# The equipotential solid in de Levie's pore impedance

## Statement

**Conventions.** Signals vary as $e^{j\omega t}$. A cylindrical pore of radius $a$ runs from its mouth at $x=0$, which faces the separator, to its closed end at $x=L$, where the current collector touches the solid. The electrolyte has conductivity $\kappa$, and the pore wall has the impedance $Z_s$ times unit area. Per unit length the electrolyte has the resistance $r=1/(\kappa\pi a^2)$, and the wall has the impedance $z=Z_s/(2\pi a)$ times unit length. The de Levie result is

$$Z_0=\sqrt{rz}\,\coth u,\qquad u=L\sqrt{r/z}. \tag{1}$$

**The assumption.** Equation (1) takes the solid around the pore to be at one potential. Let the solid instead have a resistance $s$ per unit length of pore, and write $R_i=rL$, $R_e=sL$, $\rho=R_e/R_i$.

**The correction.** To first order in $R_e$,

$$Z=Z_0+R_e\,g(u),\qquad g(u)=1+\frac{2}{u\sinh u}-\frac{3\coth u}{2u}-\frac{1}{2\sinh^2u}. \tag{2}$$

The factor $g$ tends to $1/3$ at low frequency and to $1$ at high frequency when the wall is blocking, $Z_s=1/(j\omega C)$.

**Effect on a tortuosity.** In a symmetric blocking cell, the low-frequency resistance gives a tortuosity that is too large by the fraction $\rho$ if the separator resistance is known independently. If the separator resistance is read from the high-frequency intercept of the same spectrum, the tortuosity is too small by the fraction $2\rho$, to first order. The sign and the size of the error thus depend on how the spectrum is read.

**Size.** For the model graphite electrode specified below, $\rho$ is 0.875 %, and the second reading is low by 1.73 %.

**Premises kept.** The response is linear. The pore is uniform, and the electrolyte potential is constant over each cross-section. No ionic current leaves through the closed end. The solid's resistance is spread evenly along the pore, and its contact with the collector has no resistance.

## Where the assumption enters

Let $\phi_1,i_1$ be the potential and current in the electrolyte and $\phi_2,i_2$ those in the solid, with currents counted positive toward the collector. Ohm's law in the two phases, charge conservation and the wall impedance give

$$\frac{d\phi_1}{dx}=-r\,i_1,\quad \frac{d\phi_2}{dx}=-s\,i_2,\quad i_1+i_2=I,\quad \frac{di_1}{dx}=-\frac{\phi_1-\phi_2}{z}. \tag{3}$$

The assumption is $s=0$ in the second equation. Then $\phi_2$ is constant, and differentiating the last equation leaves $i_1''=(r/z)\,i_1$. With $i_1(0)=I$ and $i_1(L)=0$ the solution is

$$\frac{i_1}{I}=\frac{\sinh[u(1-\xi)]}{\sinh u},\qquad \xi=\frac{x}{L}, \tag{4}$$

and $[\phi_1(0)-\phi_2]/I=-z\,i_1'(0)/I$ is equation (1).

## Proof of the correction

**The current with a resistive solid.** For $s\neq0$ the same differentiation gives

$$\frac{d^2i_1}{dx^2}=\frac{(r+s)\,i_1-s\,I}{z}.$$

Define $v=L\sqrt{(r+s)/z}=u\sqrt{1+\rho}$ and $\theta=\rho/(1+\rho)$. The solution with $i_1(0)=I$ and $i_1(L)=0$ is

$$y(\xi)=\frac{i_1}{I}=\theta+\frac{(1-\theta)\sinh[v(1-\xi)]-\theta\sinh(v\xi)}{\sinh v}. \tag{5}$$

**The impedance.** The terminals are the electrolyte at the mouth and the collector, so $Z=[\phi_1(0)-\phi_2(L)]/I$. Split this into the voltage across the wall at $x=0$ and the drop along the solid:

$$Z=-\frac{z}{L}\,y'(0)+R_e\int_0^1(1-y)\,d\xi .$$

The definition of $v$ gives $z/L=(R_i+R_e)/v^2$. The integral of the ionic share is

$$\int_0^1y\,d\xi=\theta+(1-2\theta)\,\frac{\cosh v-1}{v\sinh v}.$$

Inserting both, and using $R_e=\theta(R_i+R_e)$, one obtains

$$Z=\frac{R_iR_e}{R_i+R_e}\left(1+\frac{2}{v\sinh v}\right)+\frac{R_i^2+R_e^2}{R_i+R_e}\,\frac{\coth v}{v}. \tag{6}$$

At $R_e=0$ this is equation (1), because $\sqrt{rz}=R_i/u$.

**First order.** Divide equation (6) by $R_i$ and differentiate with respect to $\rho$ at $\rho=0$, holding $u$ fixed. Since $dv/d\rho=u/2$ there,

$$g(u)=1+\frac{2}{u\sinh u}-\frac{\coth u}{u}+\frac u2\,\frac{d}{du}\!\left(\frac{\coth u}{u}\right).$$

Carrying out the last derivative gives equation (2).

**Meaning of $g$.** Integration shows that the same function is

$$g(u)=\int_0^1\left(1-\frac{\sinh[u(1-\xi)]}{\sinh u}\right)^2d\xi . \tag{7}$$

The bracket is the share of the current that the solid carries in the uncorrected solution (4). At low frequency this share rises linearly from the mouth to the collector, and $\int_0^1\xi^2d\xi=1/3$. At high frequency the current crosses the wall close to the mouth, so the solid carries it over almost the whole length and $g$ tends to $1$.

## The two intercepts of a blocking electrode

**Low frequency.** For small $v$, $\coth v/v=1/v^2+1/3+\dots$ and $1/(v\sinh v)=1/v^2-1/6+\dots$. Equation (6) becomes

$$Z=\frac{R_i+R_e}{3}+\frac{1}{j\omega C_{\rm tot}}+\dots,\qquad C_{\rm tot}=2\pi aLC, \tag{8}$$

where the omitted terms vanish as $\omega\to0$. The two resistances enter with equal weight.

**High frequency.** A blocking wall gives $v=|v|e^{j\pi/4}$. For large $|v|$, $\coth v$ tends to $1$ and $1/(v\sinh v)$ to $0$, both with exponentially small remainders. What is left is

$$Z=\frac{R_iR_e}{R_i+R_e}+\frac{R_i^2+R_e^2}{R_i+R_e}\,\frac{e^{-j\pi/4}}{|v|}. \tag{9}$$

In the complex plane this is a straight line at angle $\pi/4$ to the real axis, as for the ideal solid, but displaced along that axis. It meets the axis at $R_iR_e/(R_i+R_e)$, which is $R_e$ to first order. The phase of $Z$ therefore tends to zero at high frequency, whereas $Z_0$ keeps half the phase of $Z_s$, namely $-\pi/4$.

## From one pore to the symmetric cell

**Electrode.** Let $N$ identical pores act in parallel in a layer of thickness $d$, area $A$ and porosity $\varepsilon=N\pi a^2L/(Ad)$. The ionic resistance of the layer is

$$R_{\rm ion}=\frac{R_i}{N}=\frac{L^2}{\kappa\varepsilon Ad}=\frac{\tau d}{\kappa\varepsilon A},\qquad \tau=\left(\frac Ld\right)^2,$$

with the tortuosity $\tau$ defined by the effective conductivity $\kappa\varepsilon/\tau$. Let $\sigma$ be the effective electronic conductivity of the porous layer. Its electronic resistance is $R_{\rm el}=R_e/N=d/(\sigma A)$, so that

$$\rho=\frac{R_{\rm el}}{R_{\rm ion}}=\frac{\kappa\varepsilon}{\tau\sigma}. \tag{10}$$

At fixed $\tau$ and $\varepsilon$, thickness, area and pore radius cancel. A thicker electrode does not reduce the relative error.

**Cell.** Two such electrodes face each other across a separator. Separator and leads together have a frequency-independent resistance $R_0$. The cell impedance is $R_0+2Z/N$, and its intercepts are

$$R_{\rm low}=R_0+\tfrac23(R_{\rm ion}+R_{\rm el}),\qquad R_{\rm high}=R_0+\frac{2R_{\rm ion}R_{\rm el}}{R_{\rm ion}+R_{\rm el}}.$$

Here $R_{\rm low}$ is the real part for $\omega\to0$, and $R_{\rm high}$ is the point where the line of equation (9) meets the real axis.

**Reading A: $R_0$ known independently.** With an ideal solid, $R_{\rm ion}=\frac32(R_{\rm low}-R_0)$. Applied to the resistive solid, this yields

$$\tau_A=\tau(1+\rho).$$

**Reading B: $R_0$ taken to be $R_{\rm high}$.** Now $\frac32(R_{\rm low}-R_{\rm high})$ is used for $R_{\rm ion}$, which yields

$$\tau_B=\tau\,\frac{1-\rho+\rho^2}{1+\rho}=\tau(1-2\rho+\dots). \tag{11}$$

The solid adds $\rho$ through the low intercept and removes $3\rho/(1+\rho)$ through the high one.

## Size in a model graphite cell

The electrode is a model with assumed parameters: electrolyte conductivity 1 S/m, porosity 0.35, tortuosity 4, thickness 100 µm, area 1 cm², pore radius 1 µm and wall capacitance 0.1 F/m². The effective electronic conductivity of the layer is assumed to be 10 S/m, and two further assumed values show how the error scales.

| $\sigma$ (S/m) | $\rho$ (%) | $\tau_A$ | $\tau_B$ | error of $\tau_B$ (%) |
|---|---|---|---|---|
| 1 | 8.75 | 4.350 | 3.384 | −15.4 |
| 10 | 0.875 | 4.035 | 3.931 | −1.73 |
| 100 | 0.0875 | 4.003 | 3.993 | −0.175 |

For the middle row, $R_{\rm ion}$ is 11.4 Ω and $R_{\rm el}$ is 0.100 Ω. The low intercept lies 7.69 Ω above $R_0$ and the high intercept 0.198 Ω above it. An ideal solid would put them at 7.62 Ω and at zero.

The two apparent tortuosities depart from the true value in opposite directions as the solid becomes less conductive, and $\tau_B$ departs further than $\tau_A$. They are plotted against $\sigma$ for the model electrode, with $\kappa$ = 1 S/m, $\varepsilon$ = 0.35 and $\tau$ = 4 held fixed. Toward high $\sigma$ both readings approach the true tortuosity.

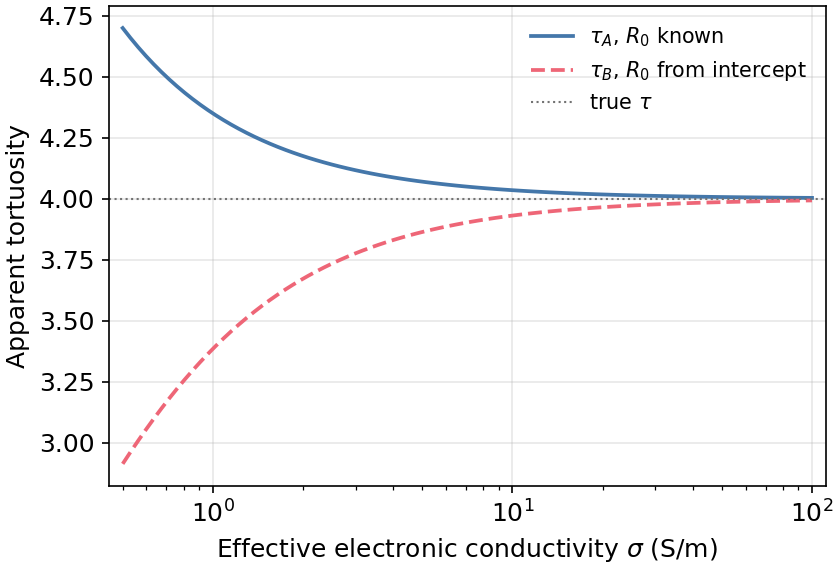

**Between the intercepts.** At 1000 Hz the model pore has $|u|$ = 7.09. Equation (2) gives a relative correction $|Z-Z_0|/|Z_0|$ of 5.38 %, and equation (6) gives 5.34 %. This exceeds $\rho$, because $|Z_0|$ has fallen with frequency while $g$ has grown.

**A sufficient conductivity.** The relative error of $\tau_B$ is $-(2\rho-\rho^2)/(1+\rho)$, whose magnitude is below $2\rho$ for $0<\rho<2$. An error bound $\delta<1$ is therefore met whenever

$$\sigma\ge\frac{2\kappa\varepsilon}{\tau\delta}.$$

For $\delta$ = 1 % the model electrode needs at most 17.5 S/m.

**Removing the error.** If $R_0$ is known independently, both intercepts can be used. Put $S=\frac32(R_{\rm low}-R_0)$ and $P=\frac12S(R_{\rm high}-R_0)$. Then $S=R_{\rm ion}+R_{\rm el}$ and $P=R_{\rm ion}R_{\rm el}$, so the two resistances are the roots of

$$X^2-SX+P=0.$$

Equation (6) is unchanged when $R_i$ and $R_e$ are exchanged, so the spectrum cannot tell which root is ionic. For $\rho<1$ it is the larger one.